# Exposure-latitude-limited $k_1$ for incoherent dense lines

A dense line pattern is usable when its width stays within tolerance over a required range of dose. This requirement sets a smallest half-pitch $w_0$, written in scaled form as

$$w_0=k_1\,\frac{\lambda}{\mathrm{NA}},$$

where $\lambda$ is the vacuum wavelength and $\mathrm{NA}$ the image-side numerical aperture. For incoherent imaging, a full relative dose latitude $R$ and a relative width tolerance $\pm\tau$, the result derived below is, to first order in $\tau$,

$$k_1=\frac{1}{4u},\qquad \frac{2}{\pi}\left[\arccos u-u\sqrt{1-u^2}\right]=\frac{R}{4\tau},\qquad \frac13\le u<1 .$$

With $\tau=1/10$ the right side of the middle equation is $R/(2/5)$.

## 1. Premises and conventions

**Object.** The object is a digital micromirror device (DMD) showing equal bright and dark strips. Each bright strip is treated as a uniform emitter with sharp edges, and each dark strip emits nothing. Light from different object points is mutually incoherent, so intensities add. All object coordinates are scaled to the image plane. The pitch there is $p=2w_0$, and the strips are long enough to be treated as infinite along $y$.

**Lens.** The imaging is scalar, free of aberration and in focus. The pupil is circular and transmits uniformly.

**Resist.** The resist is thin and has a sharp threshold: a point is exposed when its local exposure reaches $D_{\rm th}$. Diffusion and other blur are excluded.

**Dose.** The dose $D$ is the exposure that a fully bright field would deliver. The image intensity $I(x)$ is scaled so that a fully bright field gives $I=1$. The local exposure is then $D\,I(x)$.

**Latitude.** The nominal dose $D_0$ gives exposed and unexposed strips of equal width $w_0$. Let $D_-$ and $D_+$ be the doses at which the exposed width is $w_0(1-\tau)$ and $w_0(1+\tau)$. The full latitude is

$$R=\frac{D_+-D_-}{D_0}.$$

The choice of resist tone does not change $R$. If the exposed width is $w_0(1+t)$, the unexposed width is $2w_0-w_0(1+t)=w_0(1-t)$. Both widths therefore reach their tolerance limits at the same two doses.

## 2. The object as a sum of harmonics

Put $x=0$ at the centre of a bright strip. Over one period the object intensity $O(x)$ equals 1 for $|x|<p/4$ and 0 elsewhere. Its mean is $1/2$. It is even in $x$, so its Fourier series contains cosines and no sines. The coefficient of $\cos(2\pi mx/p)$ is

$$a_m=\frac{2}{p}\int_{-p/4}^{p/4}\cos\frac{2\pi mx}{p}\,dx=\frac{2}{\pi m}\sin\frac{\pi m}{2}.$$

The sine vanishes for even $m$ and alternates between $+1$ and $-1$ for odd $m$. Hence

$$O(x)=\frac12+\frac{2}{\pi}\left[\cos\frac{2\pi x}{p}-\frac13\cos\frac{6\pi x}{p}+\frac15\cos\frac{10\pi x}{p}-\dots\right].$$

The spatial frequencies present are $1/p$, $3/p$, $5/p$ and so on.

## 3. What the lens does to one harmonic

### The transfer factor is a pupil overlap

A plane wave that reaches the image at angle $\theta$ to the axis, in a medium of index $n$, has transverse spatial frequency $n\sin\theta/\lambda$. The lens accepts angles up to $n\sin\theta=\mathrm{NA}$. In frequency space the pupil is therefore a disc of radius

$$\rho=\frac{\mathrm{NA}}{\lambda}.$$

Let $P(\mathbf f)$ equal 1 inside this disc and 0 outside. One object point produces the image amplitude

$$h(\mathbf r)=\int P(\mathbf f)\,e^{2\pi i\,\mathbf f\cdot\mathbf r}\,d^2f .$$

Its intensity, normalised to unit integral, is $s(\mathbf r)=|h|^2/\int|h|^2d^2r$. Because intensities add, the complete image is the convolution of $O$ with $s$.

Apply this convolution to $\cos(2\pi fx)$. Expanding $\cos[2\pi f(x-x')]$ gives one term with $\cos(2\pi fx')$ and one with $\sin(2\pi fx')$. The sine term integrates to zero because $s$ is even. The harmonic keeps its shape and phase and is multiplied by

$$M=\int s(\mathbf r)\cos(2\pi fx)\,d^2r .$$

To evaluate $M$, write $|h|^2$ as a double integral over pupil points $\mathbf f_1$ and $\mathbf f_2$, with phase $2\pi(\mathbf f_1-\mathbf f_2)\cdot\mathbf r$. The integral over $\mathbf r$ selects pairs with $\mathbf f_1-\mathbf f_2=\mathbf f$, where $\mathbf f=(f,0)$. What remains is

$$M=\frac{\int P(\mathbf f_2+\mathbf f)\,P(\mathbf f_2)\,d^2f_2}{\int P(\mathbf f_2)^2\,d^2f_2}.$$

The numerator is the common area of two discs of radius $\rho$ whose centres are a distance $f$ apart. The denominator is the area $\pi\rho^2$ of one disc.

### The overlap area

The line midway between the two centres divides the common area into two equal circular segments. The distance from either centre to this line is $f/2$. Define

$$u=\frac{f}{2\rho}=\frac{\lambda f}{2\,\mathrm{NA}},\qquad \theta_0=\arccos u .$$

Here $\theta_0$ is the half-angle of the sector that contains one segment. The sector has area $\rho^2\theta_0$. The triangle to be removed from it has height $\rho\cos\theta_0$ and base $2\rho\sin\theta_0$, so its area is $\rho^2\sin\theta_0\cos\theta_0$. Two segments together have area

$$2\rho^2(\theta_0-\sin\theta_0\cos\theta_0).$$

Division by $\pi\rho^2$, with $\cos\theta_0=u$ and $\sin\theta_0=\sqrt{1-u^2}$, gives

$$M(u)=\frac{2}{\pi}\left[\arccos u-u\sqrt{1-u^2}\right],\qquad 0\le u\le1 .$$

For $u\ge1$ the discs have no common area and $M=0$. The cutoff frequency is therefore $2\,\mathrm{NA}/\lambda$.

### The link between $u$ and $k_1$

From here on, $u$ refers to the fundamental, $f=1/p$. Since $p=2w_0=2k_1\lambda/\mathrm{NA}$,

$$u=\frac{\lambda}{2\,\mathrm{NA}\,p}=\frac{1}{4k_1},\qquad k_1=\frac{1}{4u}.$$

The harmonic $m/p$ has the scaled frequency $mu$ and the transfer factor $M(mu)$.

## 4. The image when one harmonic passes

The third harmonic vanishes from the image when $3u\ge1$. The higher odd harmonics then vanish as well, because their scaled frequencies are larger. For $u\ge1/3$, which means $k_1\le3/4$, the image is

$$I(x)=\frac12+\frac{2}{\pi}M(u)\cos\frac{2\pi x}{p}
=\frac12\left[1+\frac{4}{\pi}M(u)\cos\frac{2\pi x}{p}\right].$$

The factor $4/\pi$ comes from the square-wave object. A sinusoidal object of full modulation would give 1 in its place.

## 5. From the image to the dose latitude

### Dose needed for a given width

The edges of an exposed strip of width $w$ lie at $x=\pm w/2$. The threshold condition there is $D\,I(w/2)=D_{\rm th}$. At the nominal width $w_0=p/2$ the edge is at $x=p/4$, the cosine is zero and $I=1/2$. The nominal dose is therefore $D_0=2D_{\rm th}$. Division of the two conditions gives

$$\frac{D}{D_0}=\frac{1}{2I(w/2)} .$$

Now put $w=w_0(1+t)=\tfrac p2(1+t)$. The phase at the edge is

$$\frac{2\pi}{p}\cdot\frac w2=\frac{\pi}{2}(1+t),$$

and its cosine is $-\sin(\pi t/2)$. Thus

$$\frac{D(t)}{D_0}=\frac{1}{1-\dfrac{4}{\pi}M(u)\sin\dfrac{\pi t}{2}} .$$

The denominator is positive. To see this, note that $M$ decreases with $u$ (Section 6), so $M(u)\le M(1/3)=$ 0.584 in the present range. This is less than $\pi/4$, which makes $4M/\pi$ less than 1.

For $-1<t<1$ the sine rises with $t$, and so does $D(t)$. A larger dose gives a wider exposed strip, and each dose between $D_-$ and $D_+$ gives a width within tolerance.

### Latitude at finite tolerance

Define

$$a=\frac4\pi M(u)\sin\frac{\pi\tau}{2}.$$

The limiting doses are $D_+/D_0=1/(1-a)$ and $D_-/D_0=1/(1+a)$. Their difference is

$$R=\frac{1}{1-a}-\frac{1}{1+a}=\frac{2a}{1-a^2}.$$

No expansion in $\tau$ has been used up to this point.

### First order in the tolerance

For small $\tau$,

$$a=2M\tau-\frac{\pi^2}{12}M\tau^3+\dots,\qquad \frac{2a}{1-a^2}=2a+2a^3+\dots$$

Substitution of the first series into the second gives

$$R=4\tau M+\left(16M^3-\frac{\pi^2}{6}M\right)\tau^3+\dots$$

There is no term in $\tau^2$, because exchanging $\tau$ for $-\tau$ exchanges the two limiting doses and reverses the sign of their difference. The first-order latitude is

$$R=4\tau M(u).$$

The same law follows from the image slope. At $x=p/4$ the slope has magnitude $4M/p$ and the intensity is $1/2$, so the logarithmic slope has magnitude $8M/p$. Multiplication by $w_0=p/2$ gives the normalised image log-slope, $4M$. Each edge moves by $\tau w_0/2$ between nominal width and one tolerance limit, which changes the required dose by the fraction $2\tau M$. The two limits together give $4\tau M$.

For $\tau=1/10$ this becomes $R=\tfrac25M(u)$. Division by $4\tau$ yields the equation for $u$ stated at the start.

## 6. One solution, and why it is the smallest $k_1$

The derivative of the transfer factor is

$$\frac{dM}{du}=\frac2\pi\left[-\frac{1}{\sqrt{1-u^2}}-\frac{1-2u^2}{\sqrt{1-u^2}}\right]=-\frac4\pi\sqrt{1-u^2}.$$

It is negative for $0\le u<1$. Hence $M$ falls continuously and strictly from $M(1/3)$ to 0 as $u$ goes from $1/3$ to 1. Each required latitude in the range

$$0<R\le4\tau M(1/3),\qquad M(1/3)=\frac2\pi\left[\arccos\frac13-\frac{2\sqrt2}{9}\right],$$

therefore has one solution $u$ between $1/3$ and 1. For a tolerance of ±10% the upper end of this range is $R=$ 23.3%.

A smaller $k_1$ means a larger $u$, a smaller $M$ and a smaller latitude. The solution $k_1=1/(4u)$ is thus the smallest value that supplies the required $R$.

### What changes below $u=1/3$

When $u<1/3$, at least the third harmonic also passes. The intensity at $x=p/4$ is still $1/2$, since the cosine of each odd harmonic is zero there. The slope contributed by the odd harmonic $m$ is

$$-\frac{2}{\pi m}\sin\frac{\pi m}{2}\,M(mu)\,\frac{2\pi m}{p}\sin\frac{\pi m}{2}=-\frac4p\,M(mu),$$

because $\sin^2(\pi m/2)=1$ for odd $m$. All these contributions have the same sign. The first-order latitude becomes

$$R=4\tau\left[M(u)+M(3u)+M(5u)+\dots\right],$$

where the sum stops at the cutoff. The one-harmonic equation omits positive terms here and gives too small a latitude. This is the reason for the condition $u\ge1/3$.

## 7. The limit of vanishing latitude

As $R$ tends to zero, $M$ tends to zero, $u$ tends to 1 and $k_1$ tends to $1/4$. For any $R>0$ the solution has $u<1$, so $k_1$ is greater than $1/4$.

The way in which the limit is approached follows from the derivative of $M$. Since $M(1)=0$,

$$M(u)=\frac4\pi\int_u^1\sqrt{1-v^2}\,dv .$$

Put $u=1-\varepsilon$ and $v=1-y$. To leading order $\sqrt{1-v^2}=\sqrt{2y}$, and the integral over $y$ from 0 to $\varepsilon$ gives

$$M\simeq\frac{8\sqrt2}{3\pi}\,\varepsilon^{3/2}.$$

With $M=R/(4\tau)$ and $k_1=1/[4(1-\varepsilon)]\simeq(1+\varepsilon)/4$,

$$k_1\simeq\frac14\left[1+\left(\frac{3\pi R}{32\sqrt2\,\tau}\right)^{2/3}\right]\qquad(R/\tau\to0).$$

The exponent $2/3$ is less than 1, so $k_1$ leaves the value $1/4$ with infinite slope. Close to the cutoff, the first small amount of latitude has the highest price in half-pitch per unit of latitude.

The limiting form is compared here with the $k_1$ that solves $M(u)=R/(4\tau)$, as a function of the required latitude at a fixed tolerance of ±10%. Both curves rise steeply from the cutoff value, but the limiting form soon falls below the solution. At $R=$ 15% it gives 0.365 instead of 0.486.

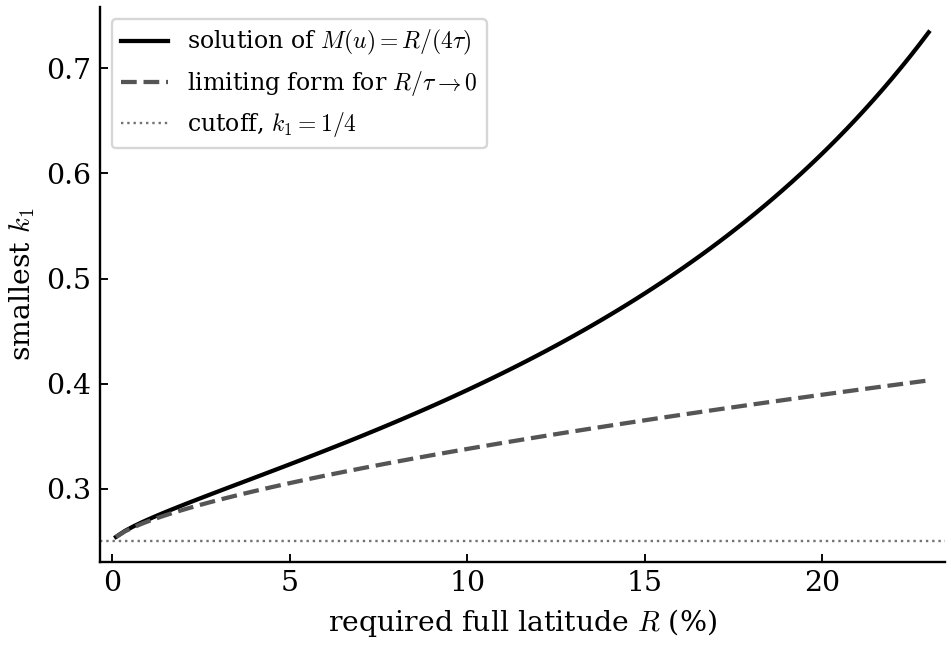

## 8. The price of additional latitude

Away from the limit, the price follows from the chain rule. Differentiation of $R=4\tau M(u)$ gives

$$\frac{du}{dR}=\frac{1}{4\tau\,dM/du}=-\frac{\pi}{16\,\tau\sqrt{1-u^2}} .$$

Since $dk_1/du=-1/(4u^2)$,

$$\frac{dk_1}{dR}=\frac{\pi}{64\,\tau\,u^2\sqrt{1-u^2}} .$$

Multiplication by $\lambda/\mathrm{NA}$ turns this into the change of the smallest half-pitch with required latitude, at fixed $\tau$.

## 9. Numerical illustration: a DMD writer

Take a writer with $\lambda=$ 405 nm and $\mathrm{NA}=$ 0.4. The required full latitude is 15% at a width tolerance of ±10%. The premises of Section 1 apply, so the results belong to this model writer and its threshold resist.

**Step 1: required transfer factor.** The first-order law gives $M=R/(4\tau)=$ 0.375.

**Step 2: scaled frequency.** The numerical solution of $M(u)=R/(4\tau)$ between $1/3$ and 1 is $u=$ 0.5146. It exceeds $1/3$, so the one-harmonic image applies.

**Step 3: half-pitch.** The process factor is $k_1=1/(4u)=$ 0.4858. With $\lambda/\mathrm{NA}=$ 1012.5 nm, the smallest half-pitch is

$w_0=$ 491.9 nm,

and the pitch is 983.8 nm. The cutoff value $k_1=1/4$ corresponds to a half-pitch of 253.1 nm, at which the latitude is zero.

**Step 4: check at finite tolerance.** At the half-pitch of Step 3, the finite-tolerance expressions of Section 5 give $D_-/D_0=$ 0.9305 and $D_+/D_0=$ 1.0807. Their difference is a latitude of 15.02%, slightly above the requirement.

The finite-tolerance law can also be solved for the half-pitch. The equation $R=2a/(1-a^2)$ has the positive root $a=(\sqrt{1+R^2}-1)/R$, and the required transfer factor is $M=\pi a/[4\sin(\pi\tau/2)]$. The resulting half-pitch is 491.4 nm, which differs from the first-order value by less than 1 nm.

**Step 5: price of more latitude.** The derivative of Section 8 gives 21.9 nm of additional half-pitch per additional percentage point of required latitude, to first order about this operating point.